# Leading frequency correction to the Breit operator

## Conventions and statement

Use Hartree atomic units with Gaussian electrodynamics: $\hbar=m_e=e=1$, $c=1/\alpha$, electron charge $-1$. Bold $\boldsymbol\alpha_1,\boldsymbol\alpha_2$ are the Dirac matrices of the two electrons, with components $\alpha_{1i},\alpha_{2j}$; plain $\alpha$ is the fine-structure constant. Repeated Cartesian indices are summed. Write $\mathbf r=\mathbf r_1-\mathbf r_2$, $r=r_{12}=|\mathbf r|$, $\mathbf n=\mathbf r/r$.

Orbitals are bound positive-energy solutions of

$$h\psi_a=\varepsilon_a\psi_a,\qquad h=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2+U,$$

with $U$ static and Hermitian. In the element $\langle ab|V|a'b'\rangle$ electron 1 goes from $a'$ to $a$ and electron 2 from $b'$ to $b$. Take the pair energy to be conserved. This fixes one wave number $k$:

$$\varepsilon_a-\varepsilon_{a'}=\varepsilon_{b'}-\varepsilon_b=ck. \tag{1}$$

Define transition densities and transition currents (the latter divided by $c$):

$$\rho_1=\psi_a^\dagger\psi_{a'},\quad \mathbf J_1=\psi_a^\dagger\boldsymbol\alpha\,\psi_{a'},\quad \rho_2=\psi_b^\dagger\psi_{b'},\quad \mathbf J_2=\psi_b^\dagger\boldsymbol\alpha\,\psi_{b'}.$$

An operator $\alpha_{1i}K_{ij}(\mathbf r)\alpha_{2j}$ has the element $\iint J_{1i}K_{ij}J_{2j}$, integrated over $\mathbf r_1$ and $\mathbf r_2$. Call $K_{ij}$ its kernel.

**Result.** The part of the one-photon interaction that shifts levels is $1/r+B(k)$, with $B(k)=B_0+B_2+O(k^4r^3)$. Here $B_0$ is the Breit operator and $B_2$ its leading frequency correction:

$$B_0=-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)}{2r}, \tag{2}$$

$$\boxed{B_2=\frac{k^2r}{8}\Big[3\,\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2-(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)\Big]} \tag{3}$$

## Route 1: sum over transverse photons in Coulomb gauge

### Coupling

In Coulomb gauge the scalar potential gives the instantaneous repulsion $1/r$. The transverse field couples through

$$H'=\boldsymbol\alpha_1\cdot\mathbf A(\mathbf r_1)+\boldsymbol\alpha_2\cdot\mathbf A(\mathbf r_2).$$

Quantise it in a periodic box of volume $\Omega$:

$$\mathbf A(\mathbf x)=\sum_{\mathbf q,\nu}\sqrt{\frac{2\pi c}{\Omega q}}\;\mathbf e_{\mathbf q\nu}\left(d_{\mathbf q\nu}e^{i\mathbf q\cdot\mathbf x}+d^\dagger_{\mathbf q\nu}e^{-i\mathbf q\cdot\mathbf x}\right).$$

The operator $d^\dagger_{\mathbf q\nu}$ creates a photon of energy $cq$. The two real polarisation vectors sum to the transverse projector:

$$\sum_\nu e_{\mathbf q\nu,i}\,e_{\mathbf q\nu,j}=P_{ij}=\delta_{ij}-\hat q_i\hat q_j .$$

### Second order in the coupling

$H'$ changes the photon number by one, so between photon vacua it first acts in second order. Terms in which one electron both emits and absorbs form the self-energy, a one-electron operator that is no part of $B$. Two time orderings remain. By (1) their denominators, initial minus intermediate energy, are:

- electron 2 emits first: $\varepsilon_{b'}-\varepsilon_b-cq=c(k-q)$;
- electron 1 emits first: $\varepsilon_{a'}-\varepsilon_a-cq=-c(k+q)$.

The numerators are the elements of $(2\pi c/\Omega q)\,\alpha_{1i}P_{ij}\alpha_{2j}\,e^{\pm i\mathbf q\cdot\mathbf r}$. Since $P_{ij}$ is even in $\mathbf q$, both exponentials may be replaced by $\cos\mathbf q\cdot\mathbf r$ under the sum. The denominators then combine:

$$\frac1{c(k-q)}-\frac1{c(k+q)}=-\frac{2q}{c\,(q^2-k^2)}.$$

For $k\ne0$ there is a pole at $q=|k|$. With $+i0$ added to each denominator it splits into a principal value and a delta function. The delta function puts a real photon in the intermediate state and belongs to the decay width. The principal value (PV) gives the level shift.

Replace $\Omega^{-1}\sum_{\mathbf q}$ by $\int d^3q/(2\pi)^3$. Put $\mu=\hat{\mathbf q}\cdot\mathbf n$ and let $\langle\cdots\rangle_{\hat q}$ be the average over directions. The kernel of $B(k)$ is

$$K_{ij}=-\frac2\pi\,\mathrm{PV}\!\int_0^\infty dq\,\frac{q^2}{q^2-k^2}\,\big\langle P_{ij}\cos(qr\mu)\big\rangle_{\hat q}. \tag{4}$$

### Average over the azimuth

Take $\mathbf n$ as polar axis. At fixed $\mu$ the azimuthal mean of $\hat q_i\hat q_j$ is $\mu^2n_in_j+\tfrac12(1-\mu^2)(\delta_{ij}-n_in_j)$. The mean of the projector is therefore

$$\bar P_{ij}(\mu)=\frac{1+\mu^2}{2}\,\delta_{ij}+\frac{1-3\mu^2}{2}\,n_in_j, \tag{5}$$

and the remaining average is $\tfrac12\int_{-1}^1d\mu$.

### Integral over the photon wave number

Do the $q$ integral before the $\mu$ integral, after splitting

$$\frac{q^2}{q^2-k^2}=1+\frac{k^2}{q^2-k^2}.$$

*First term.* As a distribution, $\int_0^\infty\cos(qr\mu)\,dq=\pi\delta(\mu)/r$. Hence

$$K^{(0)}_{ij}=-\frac{\bar P_{ij}(0)}{r}=-\frac{\delta_{ij}+n_in_j}{2r},$$

which is the kernel of (2).

*Second term.* For real $s$, extend the integral to the whole axis, replace $\cos qs$ by $e^{iq|s|}$ and close the contour in the upper half-plane. Each pole $q=\pm k$ contributes $i\pi$ times its residue:

$$\mathrm{PV}\!\int_0^\infty\frac{\cos qs}{q^2-k^2}\,dq=\frac{i\pi}{2}\,\frac{e^{ik|s|}-e^{-ik|s|}}{2k}=-\frac{\pi\sin k|s|}{2k}.$$

Set $s=r\mu$ and insert this in (4). The whole frequency dependence becomes one finite integral:

$$K_{ij}-K^{(0)}_{ij}=k\,\big\langle P_{ij}\sin(kr|\mu|)\big\rangle_{\hat q}=k\int_0^1\bar P_{ij}(\mu)\,\sin(kr\mu)\,d\mu . \tag{6}$$

It is even in $k$, so the direction of the energy transfer does not matter.

### Expansion

Replace the sine by its argument. The two moments needed are

$$\int_0^1\mu\,\frac{1+\mu^2}{2}\,d\mu=\frac38,\qquad \int_0^1\mu\,\frac{1-3\mu^2}{2}\,d\mu=-\frac18 .$$

Thus

$$K^{(2)}_{ij}=k^2\big\langle P_{ij}\,|\hat{\mathbf q}\cdot\mathbf r|\big\rangle_{\hat q}=\frac{k^2r}{8}\,(3\delta_{ij}-n_in_j). \tag{7}$$

Contraction with $\alpha_{1i}\alpha_{2j}$ gives (3).

### Remainder

$\bar P$ has the eigenvalue $(1+\mu^2)/2$ across $\mathbf n$ and $1-\mu^2$ along $\mathbf n$; neither is negative. The corresponding eigenvalues of $K^{(2)}$ are $3k^2r/8$ and $k^2r/4$. Use $0\le y-\sin y\le y^3/6$, valid for $y\ge0$, in (6). The eigenvalues of $K-K^{(0)}$ then lie below those of $K^{(2)}$ by at most the fractions

$$\tfrac{5}{54}(kr)^2\ \text{ across }\mathbf n,\qquad \tfrac1{18}(kr)^2\ \text{ along }\mathbf n. \tag{8}$$

These bounds hold for every $kr$.

How far in $kr$ does $B_2$ describe the frequency dependence? The plot shows the eigenvalues of $rK$ across and along $\mathbf n$, from the full integral (6) and from $B_0+B_2$; they start at the Breit values $-1/2$ and $-1$, and each parabola lies above its full curve. At $kr=1$ the full frequency correction falls short of $K^{(2)}$ by 8.9 % across $\mathbf n$ and by 5.4 % along $\mathbf n$, and beyond that the gap widens quickly.

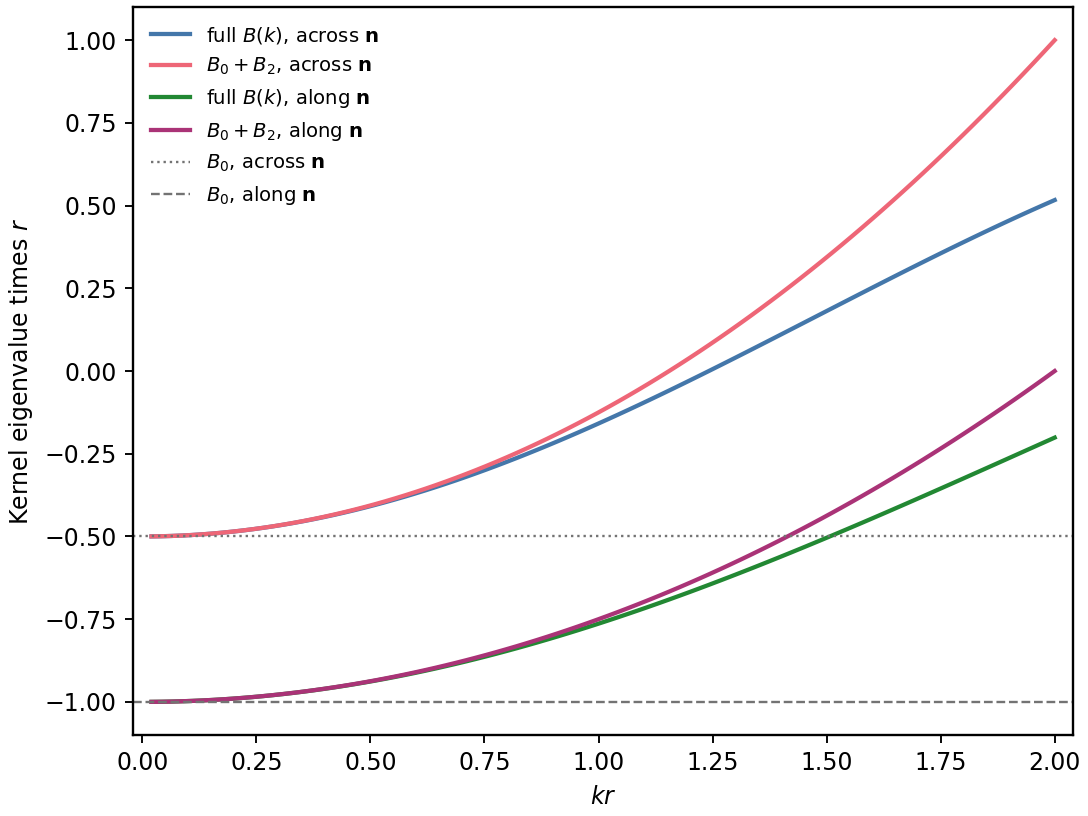

## Route 2: classical potentials in Lorenz gauge and charge conservation

### Field of a transition

Restore the time factors $e^{-i\varepsilon t}$ of the orbitals and put $\omega=ck$. By (1), $\rho_2$ and $\mathbf J_2$ oscillate as $e^{-i\omega t}$, while $\rho_1$ and $\mathbf J_1$ oscillate as $e^{+i\omega t}$.

Treat the charge density $-\rho_2$ and the current density $-c\mathbf J_2$ as classical sources. In Lorenz gauge Maxwell's equations become

$$(\nabla^2+k^2)\,\phi=4\pi\rho_2,\qquad(\nabla^2+k^2)\,\mathbf A=4\pi\mathbf J_2 .$$

The retarded Green function is $e^{ikr}/r$, the advanced one $e^{-ikr}/r$. Half their difference, $i\sin(kr)/r$, solves the source-free equation and represents radiation. Take half their sum for the level shift:

$$\phi(\mathbf r_1)=-\int\rho_2\,\frac{\cos kr}{r}\,d^3r_2,\qquad \mathbf A(\mathbf r_1)=-\int\mathbf J_2\,\frac{\cos kr}{r}\,d^3r_2 .$$

Electron 1 couples to this field through $-\phi+\boldsymbol\alpha_1\cdot\mathbf A$. Identify the two-electron element with the element of that coupling between $a'$ and $a$. The time factors cancel, leaving

$$M=\iint\big(\rho_1\rho_2-\mathbf J_1\cdot\mathbf J_2\big)\,\frac{\cos kr}{r}. \tag{9}$$

This is symmetric in the two electrons. Both the charge term and the current term depend on $k$.

### Continuity

Let $U$ be local, that is, a multiplication by a function of position. Form $\psi_a^\dagger(h\psi_{a'})-(h\psi_a)^\dagger\psi_{a'}$. The mass term and the potential cancel, and the kinetic terms combine to $-ic\,\nabla\cdot\mathbf J_1$. By the eigenvalue equation the same expression equals $-ck\rho_1$. Repeat for electron 2, whose energy change has the opposite sign:

$$\nabla\cdot\mathbf J_1=-ik\rho_1,\qquad\nabla\cdot\mathbf J_2=+ik\rho_2 . \tag{10}$$

The product gives $k^2\rho_1\rho_2=(\nabla_1\cdot\mathbf J_1)(\nabla_2\cdot\mathbf J_2)$. Multiply by a function $f(r)$ and integrate by parts once in each coordinate. Surface terms vanish for bound orbitals. On $f$, $\nabla_1=\nabla$ and $\nabla_2=-\nabla$, where $\nabla$ differentiates with respect to $\mathbf r$. Hence

$$k^2\iint\rho_1\rho_2\,f=-\iint J_{1i}\,(\partial_i\partial_jf)\,J_{2j}. \tag{11}$$

So a charge term of order $k^{2m+2}$ is a current term of order $k^{2m}$. For powers of $r$, use $\partial_ir=n_i$ and $\partial_in_j=(\delta_{ij}-n_in_j)/r$:

$$\partial_i\partial_j\,r^p=p\,r^{p-2}\big[\delta_{ij}+(p-2)\,n_in_j\big]. \tag{12}$$

For $p\ge1$ the first derivative is bounded at the origin, so no delta function arises.

### Expansion

Expand the Green function:

$$\frac{\cos kr}{r}=\frac1r-\frac{k^2r}{2}+\frac{k^4r^3}{24}-\dots$$

The first charge term, $\rho_1\rho_2/r$, is the Coulomb repulsion. Convert each later charge term by (11) and (12), and pair it with the current term one step lower in the series.

*Order $k^0$.* The current term has the kernel $-\delta_{ij}/r$. The charge term $-k^2r/2$ becomes

$$+\tfrac12\,\partial_i\partial_jr=\frac{\delta_{ij}-n_in_j}{2r}.$$

Their sum is $-(\delta_{ij}+n_in_j)/2r$, the kernel of (2).

*Order $k^2$.* The current term has the kernel $+k^2r\,\delta_{ij}/2$. The charge term $k^4r^3/24$ becomes

$$-\frac{k^2}{24}\,\partial_i\partial_jr^3=-\frac{k^2r}{8}\,(\delta_{ij}+n_in_j).$$

Their sum is

$$\frac{k^2r}{2}\,\delta_{ij}-\frac{k^2r}{8}\,(\delta_{ij}+n_in_j)=\frac{k^2r}{8}\,(3\delta_{ij}-n_in_j),$$

the kernel of (3). The charge term must thus be carried to $k^4$ to obtain $B$ to $k^2$.

*Order $k^{2m}$.* The same pairing gives

$$K^{(2m)}_{ij}=\frac{(-1)^{m+1}k^{2m}r^{2m-1}}{(2m+2)\,(2m)!}\Big[(2m+1)\,\delta_{ij}-(2m-1)\,n_in_j\Big]. \tag{13}$$

For $m\ge1$, integrating the sine series in (6) term by term also gives (13). The two routes agree at every order in $k$.

## What each route assumes

**Both routes.**

- The interaction is taken to first order in the squared electron charge, between bound positive-energy orbitals.
- The pair energy is conserved, as in (1). Otherwise the two denominators of Route 1 contain different wave numbers, the two sources of Route 2 oscillate at different frequencies, and neither derivation defines a single $k$.
- The level shift is separated from the radiative part: by the principal value in Route 1, by the half-sum of Green functions in Route 2.
- Stopping at $B_2$ is an expansion in $(kr)^2$, with the kernel error bounded by (8).

**Route 1.**

- The transverse field is quantised in Coulomb gauge, couples through $\boldsymbol\alpha\cdot\mathbf A$, and is treated in second-order perturbation theory.
- The orbitals enter through their energies in the denominators. No property of $U$ beyond those in the conventions is used, so with this coupling $U$ may be nonlocal.
- The outcome is the kernel itself, point by point in $\mathbf r$.

**Route 2.**

- The field is classical. The link to quantum mechanics is the premise that transition densities act as its sources.
- All four orbitals are eigenfunctions of $h$ with a local $U$, and they decay fast enough for the integrations by parts.
- The outcome is an equality of matrix elements, since (11) holds under the integral.

Locality is the premise that separates the routes. For nonlocal $U$ the potential terms no longer cancel, and (10) becomes

$$\nabla\cdot\mathbf J_1=-ik\rho_1-\frac ic\Big[\psi_a^\dagger(U\psi_{a'})-(U\psi_a)^\dagger\psi_{a'}\Big].$$

The bracket adds terms to (11), and the equality of (9) with the element of $1/r+B(k)$ no longer follows.

## Order of magnitude and first-order energy

Take hydrogenic orbitals of fixed quantum numbers and count powers of $Z$ and $\alpha$ at small $Z\alpha$.

- Distances scale as $1/Z$.
- $\boldsymbol\alpha$ couples large to small components, so each current carries a factor $Z\alpha$.
- Energy differences between shells scale as $Z^2$. Hence $k\sim\alpha Z^2$ and $kr\sim Z\alpha$.

In hartree,

$$\langle B_0\rangle\sim(Z\alpha)^2Z=\alpha^2Z^3,\qquad\langle B_2\rangle\sim(Z\alpha)^2\,\frac{k^2}{Z}\sim\alpha^4Z^5 .$$

The correction is of relative order $(Z\alpha)^2$ to the Breit term. For two orbitals separated by a fine-structure interval, $k\sim\alpha^3Z^4$, and the same count gives $\alpha^8Z^9$.

For a single determinant the first-order energy is a sum over occupied pairs, direct minus exchange. Both elements satisfy (1). The direct element $\langle ab|B_2|ab\rangle$ has $k=0$ and vanishes. What remains is

$$\delta E=\sum_{a<b}X(a,b),\qquad X(a,b)=-\langle ab|B_2|ba\rangle,\qquad k=\frac{\varepsilon_a-\varepsilon_b}{c}. \tag{14}$$

In first order, therefore, $B_2$ enters only through exchange between orbitals of different energy. Pairs within one subshell contribute nothing.

## The $2p_{1/2}$–$2p_{3/2}$ splitting of fluorine-like W$^{65+}$

### Model

Assume a fixed point nucleus with $Z$ = 74, so that $Z\alpha$ = 0.540, and unscreened Coulomb orbitals for all nine electrons. Evaluate each contribution at its leading order in $Z\alpha$. The numbers below belong to this model.

The configuration $1s^22s^22p^5$ is a closed shell with one hole. A $2p_{3/2}$ hole gives $J=3/2$ and a $2p_{1/2}$ hole gives $J=1/2$; each state is a single determinant. The state with a $2s$ hole has the opposite parity and does not mix with them.

Define $\Delta=E(J{=}1/2)-E(J{=}3/2)$. Making a hole removes one orbital energy and all pair energies of that orbital. The Dirac–Coulomb spectrum gives the zeroth order, and (14) the correction:

$$\Delta_{\rm D}=\varepsilon_{2p_{3/2}}-\varepsilon_{2p_{1/2}}=\frac{\alpha^2Z^4}{32},\qquad \Delta_2=\sum_b\big[X(2p_{3/2},b)-X(2p_{1/2},b)\big].$$

Here $b$ runs over the ten orbitals of the closed shell. Pairs within $n=2$ have $k=0$ or $k=\alpha^3Z^4/32$, so they do not contribute at order $\alpha^4Z^5$. This leaves the $1s$–$2p$ pairs, with $k=3\alpha Z^2/8$.

### Exchange as an integral over wave number

For a $2p_j$ orbital $\psi_v$ put $\mathbf J=\psi_{1s}^\dagger\boldsymbol\alpha\,\psi_v$ and

$$\tilde{\mathbf J}(\mathbf q)=\int\mathbf J\,e^{-i\mathbf q\cdot\mathbf x}\,d^3x,\qquad S_j(q)=\sum_{1s\text{ spins}}\big\langle|P\tilde{\mathbf J}|^2\big\rangle_{\hat q}.$$

In an exchange element the two currents are complex conjugates. Insert $|s|=(2/\pi)\int_0^\infty(1-\cos qs)\,dq/q^2$ in (7) for $B_2$, and set $k=0$ in (4) for $B_0$. The exchange energies of $\psi_v$ with the $1s$ shell are

$$X_j^{(2)}=\frac{2k^2}{\pi}\int_0^\infty\frac{S_j(q)-S_j(0)}{q^2}\,dq,\qquad X_j^{(0)}=\frac2\pi\int_0^\infty S_j(q)\,dq . \tag{15}$$

### Transition current

At leading order the small component is $\boldsymbol\sigma\cdot\mathbf p/2c$ acting on the large component $u$, with $\boldsymbol\sigma$ the Pauli matrices. Then

$$\mathbf J=\frac\alpha2\Big[-i\nabla(u_{1s}^\dagger u_v)+2i\,(\nabla u_{1s})^\dagger u_v+\nabla\times(u_{1s}^\dagger\boldsymbol\sigma u_v)\Big].$$

The projector $P$ removes the first term, a gradient. From here on measure $x$ in units of $1/Z$ and $q$ in units of $Z$:

$$u_{1s}=\frac{e^{-x}}{\sqrt\pi}\,\chi,\qquad u_v=\frac{e^{-x/2}}{4\sqrt{2\pi}}\;x_l\,\eta_l .$$

The constant two-spinors obey $\chi^\dagger\chi=1$ and $\eta_l^\dagger\eta_l=1$, and the three $\eta_l$ are coupled to total angular momentum $j$.

Put $D=q^2+9/4$. Differentiating the transforms $4\pi/D$ of $e^{-3x/2}/x$ and $12\pi/D^2$ of $e^{-3x/2}$ with respect to $\mathbf q$ gives

$$\frac{x_ix_l}{x}\,e^{-3x/2}\to\frac{8\pi\delta_{il}}{D^2}-\frac{32\pi q_iq_l}{D^3},\qquad x_l\,e^{-3x/2}\to-\frac{48\pi i\,q_l}{D^3}.$$

Therefore

$$P\tilde{\mathbf J}=-iZ\alpha\,\frac{\sqrt2}{D^2}\;\chi^\dagger\Big[P\boldsymbol\eta+iw\,(\hat{\mathbf q}\times\boldsymbol\sigma)(\hat{\mathbf q}\cdot\boldsymbol\eta)\Big],\qquad w=\frac{3q^2}{D}.$$

Square, sum over $\chi$, and average with $\langle\hat q_i\hat q_l\rangle_{\hat q}=\delta_{il}/3$. The two terms of the bracket give $2/3$ and $2w^2/3$. On Cartesian $p$ orbitals the orbital angular momentum is $(L_m)_{il}=-i\epsilon_{mil}$, with $\epsilon$ the Levi-Civita symbol, so the cross term is $-2w\Lambda_j/3$ with $\Lambda_j=\langle\boldsymbol\sigma\cdot\mathbf L\rangle$. Since $\Lambda_{3/2}=1$ and $\Lambda_{1/2}=-2$,

$$S_j=\frac{4(Z\alpha)^2}{3D^4}\,\big(1-\Lambda_jw+w^2\big),\qquad S_{3/2}-S_{1/2}=-\frac{12\,(Z\alpha)^2q^2}{D^5}. \tag{16}$$

The dependence on $j$ comes from the interference of the orbital current with the spin current.

### Splitting

The substitution $q=\tfrac32\tan\theta$ gives

$$\int_0^\infty\frac{dq}{D^5}=\frac{70\pi}{3^9},\qquad\int_0^\infty\frac{q^2\,dq}{D^5}=\frac{5\pi}{2\cdot3^7}.$$

Insert (16) in (15). Restoring the unit of $q$ supplies a factor $1/Z$ in $X^{(2)}$ and a factor $Z$ in $X^{(0)}$. With $\Delta_0$ the zero-frequency Breit contribution of the same $1s$–$2p$ pairs,

$$\Delta_2=X^{(2)}_{3/2}-X^{(2)}_{1/2}=-\frac{35}{4\cdot3^6}\,\alpha^4Z^5,$$

$$\Delta_0=X^{(0)}_{3/2}-X^{(0)}_{1/2}=-\frac{20}{3^6}\,\alpha^2Z^3,\qquad\frac{\Delta_2}{\Delta_0}=\frac7{16}\,(Z\alpha)^2 .$$

| Contribution to $\Delta$ | Order in hartree | Model value (eV) |
|---|---|---|
| One-electron splitting $\Delta_{\rm D}$ | $\alpha^2Z^4$ | 1358 |
| Breit exchange of the $1s$–$2p$ pairs, $\Delta_0$ | $\alpha^2Z^3$ | −16.1 |
| Frequency correction $\Delta_2$ | $\alpha^4Z^5$ | −2.06 |

In the model the frequency correction lowers the splitting by 2.06 eV, or 1.66 × 10⁴ cm$^{-1}$. It has the sign of $\Delta_0$ and amounts to 12.8 % of it; its magnitude is 0.15 % of the one-electron splitting.